## Appendix: torsional parameters of a butane model from driven trajectories

### Model and data

Let $\varphi$ be the C–C–C–C dihedral of a classical butane model, with $\varphi=\pi$ for trans. Energies are molar, angles in formulas are in radians, and $\beta=1/RT$ with $T$ = 300 K. The free-energy profile of the unrestrained molecule is assumed to be

$$G(\varphi)=C+\tfrac12V_1(1+\cos\varphi)+\tfrac12V_2(1-\cos2\varphi)+\tfrac12V_3(1+\cos3\varphi).\tag{1}$$

The unknowns are $V_1$, $V_2$ and $V_3$; $C$ is treated as a free constant.

A moving restraint $u(\varphi,t)=\kappa[1-\cos(\varphi-\lambda_t)]$, with $\kappa$ = 100 kJ/mol, is added to the Hamiltonian $H(x)$, where $x$ is the phase-space point. Each trajectory starts from canonical equilibrium with the restraint at $\lambda_0$ = 180° and accumulates the work

$$W_t=\int_0^t\frac{\partial u}{\partial t'}(\varphi_{t'},t')\,dt',$$

the derivative being taken at fixed angle.

Eight independent batches, each of $N$ = 10000 independent trajectories, follow the same schedule $\lambda_t$. Each batch stops at its own time $t$ and supplies one time slice. Each slice records one bin of width $\Delta$ = 2°, centred on one of the angles $\theta_j=j\pi/3$, $j=0,\dots,3$. Let $w=e^{-\beta W_t}$, and let $I$ be 1 for a trajectory ending in the bin and 0 otherwise. Sums over the batch give

$$\eta_t=\frac1N\sum w,\qquad A_t=\frac1N\sum Iw,\qquad n_t=\frac{(\sum Iw)^2}{\sum Iw^2}.$$

The following rounded values were made for this exercise.

| $\lambda_t$ (°) | $\theta_j$ (°) | $-\ln\eta_t$ | $-\ln A_t$ | $n_t$ |
|---|---|---|---|---|
| 175 | 180 | 0.06 | 2.37 | 980 |
| 165 | 180 | 0.49 | 3.55 | 420 |
| 130 | 120 | 4.35 | 8.59 | 110 |
| 115 | 120 | 5.00 | 7.97 | 320 |
| 70 | 60 | 1.47 | 4.22 | 300 |
| 55 | 60 | 1.57 | 3.81 | 470 |
| 10 | 0 | 6.47 | 10.48 | 52 |
| 0 | 0 | 7.14 | 10.06 | 170 |

### Reconstruction

Take the dynamics to be Markovian, with densities evolving under an operator $\mathcal L_t$ that satisfies $\mathcal L_te^{-\beta(H+u)}=0$ at each $t$. By the Feynman–Kac theorem, the weighted trajectory average $\rho(x,t)=\langle\delta(x-x_t)e^{-\beta W_t}\rangle$ obeys

$$\partial_t\rho=\mathcal L_t\rho-\beta(\partial_tu)\rho.$$

The function $\rho=e^{-\beta(H+u)}/Z_0$, with $Z_0$ the initial restrained partition function, satisfies this equation and the initial condition. Define the profile by $e^{-\beta G(\varphi)}=Z_0^{-1}\int\delta(\varphi-\varphi(x))e^{-\beta H}dx$. Integrating $\rho$ at fixed dihedral then gives

$$\langle\delta(\varphi-\varphi_t)e^{-\beta W_t}\rangle=e^{-\beta[G(\varphi)+u(\varphi,t)]}.\tag{2}$$

Multiply Eq. (2) by positive weights $c_t$ and sum over any set of slices. The choice $c_t=1/\langle e^{-\beta W_t}\rangle$, estimated by $1/\eta_t$, yields the Hummer–Szabo formula

$$e^{-\beta G(\varphi)}=\frac{\sum_t\langle\delta(\varphi-\varphi_t)e^{-\beta W_t}\rangle/\eta_t}{\sum_te^{-\beta u(\varphi,t)}/\eta_t}.$$

We identify the bin average of Eq. (2) with its value at the bin centre. With $b_t=e^{-\beta u(\theta_j,t)}$, the estimate of $G(\theta_j)$ is

$$G_j=-RT\ln\frac{\sum_tc_tA_t}{\Delta\sum_tc_tb_t},\qquad c_t=\frac1{\eta_t},\tag{3}$$

where the sums cover the two slices that record bin $j$.

Equation (1) gives $G_3=C$ and

$$G_0-G_3=V_1+V_3,\quad G_1-G_3=\tfrac34(V_1+V_2),\quad G_2-G_3=\tfrac14V_1+\tfrac34V_2+V_3.$$

The solution is

$$\begin{aligned}V_1&=\tfrac23(G_0+G_1-G_2-G_3),\\V_2&=\tfrac23(-G_0+G_1+G_2-G_3),\\V_3&=\tfrac13(G_0-2G_1+2G_2-G_3).\end{aligned}\tag{4}$$

### Propagation of errors

We propagate sampling errors to first order and take $w$ to have a finite second moment. Varying Eq. (3) gives

$$-\beta\,\delta G_j=\sum_t\left[f_t\,\delta\ln A_t+\left(f_t-\frac{c_tb_t}{\sum_{t'}c_{t'}b_{t'}}\right)\delta\ln c_t\right],\qquad f_t=\frac{c_tA_t}{\sum_{t'}c_{t'}A_{t'}}.$$

By Eq. (2), the expectation of $A_t$ is $b_t$ times a factor common to both slices. The coefficient of $\delta\ln c_t$ therefore vanishes at the expectation values. The errors of $\eta_t$, and their correlation with those of $A_t$, drop out at this order.

Since $A_t$ is a mean of $N$ independent terms and $I^2=I$, its relative variance is $(\langle Iw^2\rangle/\langle Iw\rangle^2-1)/N$. Inserting the sample moments gives the estimate $s_t^2$, and independence of the batches gives the variance $\sigma_j^2$ of $G_j$:

$$s_t^2=\frac1{n_t}-\frac1N,\qquad \sigma_j^2=(RT)^2\sum_tf_t^2s_t^2.\tag{5}$$

Different bins use different batches, so the $G_j$ are independent. Equation (4) then implies

$$\begin{aligned}\operatorname{Var}V_1=\operatorname{Var}V_2&=\tfrac49(\sigma_0^2+\sigma_1^2+\sigma_2^2+\sigma_3^2),\\\operatorname{Var}V_3&=\tfrac19(\sigma_0^2+4\sigma_1^2+4\sigma_2^2+\sigma_3^2),\\\operatorname{Cov}(V_1,V_2)&=\tfrac49(-\sigma_0^2+\sigma_1^2-\sigma_2^2+\sigma_3^2).\end{aligned}\tag{6}$$

### Results and checks

Equations (3) and (5) give:

| $j$ | $\theta_j$ | $G_j$ (kJ/mol) | $\sigma_j$ (kJ/mol) |
|---|---|---|---|
| 0 | $0$ | 16.61 | 0.17 |
| 1 | $\pi/3$ | 0.71 | 0.09 |
| 2 | $2\pi/3$ | 11.23 | 0.12 |
| 3 | $\pi$ | -2.86 | 0.06 |

From Eqs. (4) and (6), the model's parameters and their standard errors are

- $V_1$ = 5.98 ± 0.15 kJ/mol,
- $V_2$ = -1.21 ± 0.15 kJ/mol,
- $V_3$ = 13.50 ± 0.12 kJ/mol.

The correlation coefficient of $V_1$ and $V_2$ is -0.56. The syn bin, $j=0$, makes the largest contribution to their variances, 52%. The syn–trans difference $V_1+V_3=G_0-G_3$ has variance $\sigma_0^2+\sigma_3^2$ and equals 19.48 ± 0.18 kJ/mol.

The figure compares the inferred profile $G(\varphi)-C$ at $T$ = 300 K with its three separate terms in Eq. (1) and with the estimates $G_j-G_3$, through which it passes by construction. The $V_3$ term supplies most of the height of both barriers. It vanishes at $\varphi=\pi/3$, so the gauche–trans difference $G_1-G_3$ = 3.58 kJ/mol comes from the positive $V_1$ term, partly offset by the negative $V_2$ term.

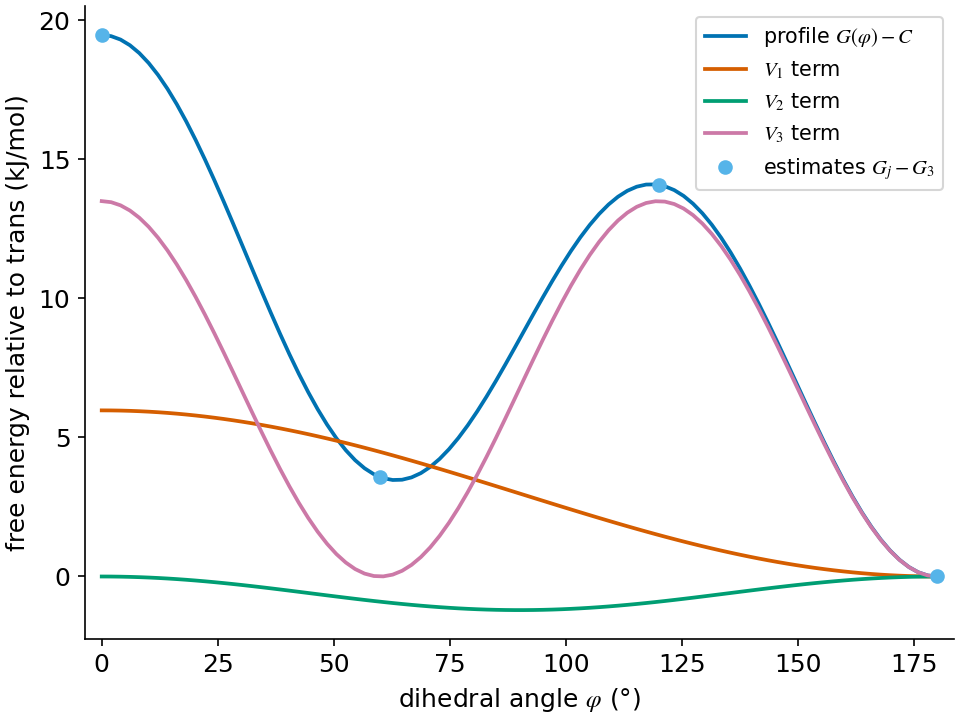

The two slices $t,t'$ of a bin estimate the same value of $y_t=-\ln(A_t/b_t)$. Hence

$$Q=\sum_{\text{bins}}\frac{(y_t-y_{t'})^2}{s_t^2+s_{t'}^2}$$

has mean 4 and standard deviation $\sqrt8$ for Gaussian errors. The data give $Q$ = 4.4, within one standard deviation of that mean.

Finally, integrating Eq. (2) over the angle and using $W_0=0$ gives

$$\langle e^{-\beta W_t}\rangle=\frac{\int_0^{2\pi}e^{-\beta[G(\varphi)+u(\varphi,t)]}d\varphi}{\int_0^{2\pi}e^{-\beta[G(\varphi)+u(\varphi,0)]}d\varphi}.$$

This ratio is independent of $C$ and involves the profile between the bins. Evaluated with Eq. (1) and the inferred parameters, it reproduces the eight tabulated values of $-\ln\eta_t$ with a largest absolute deviation of 0.025.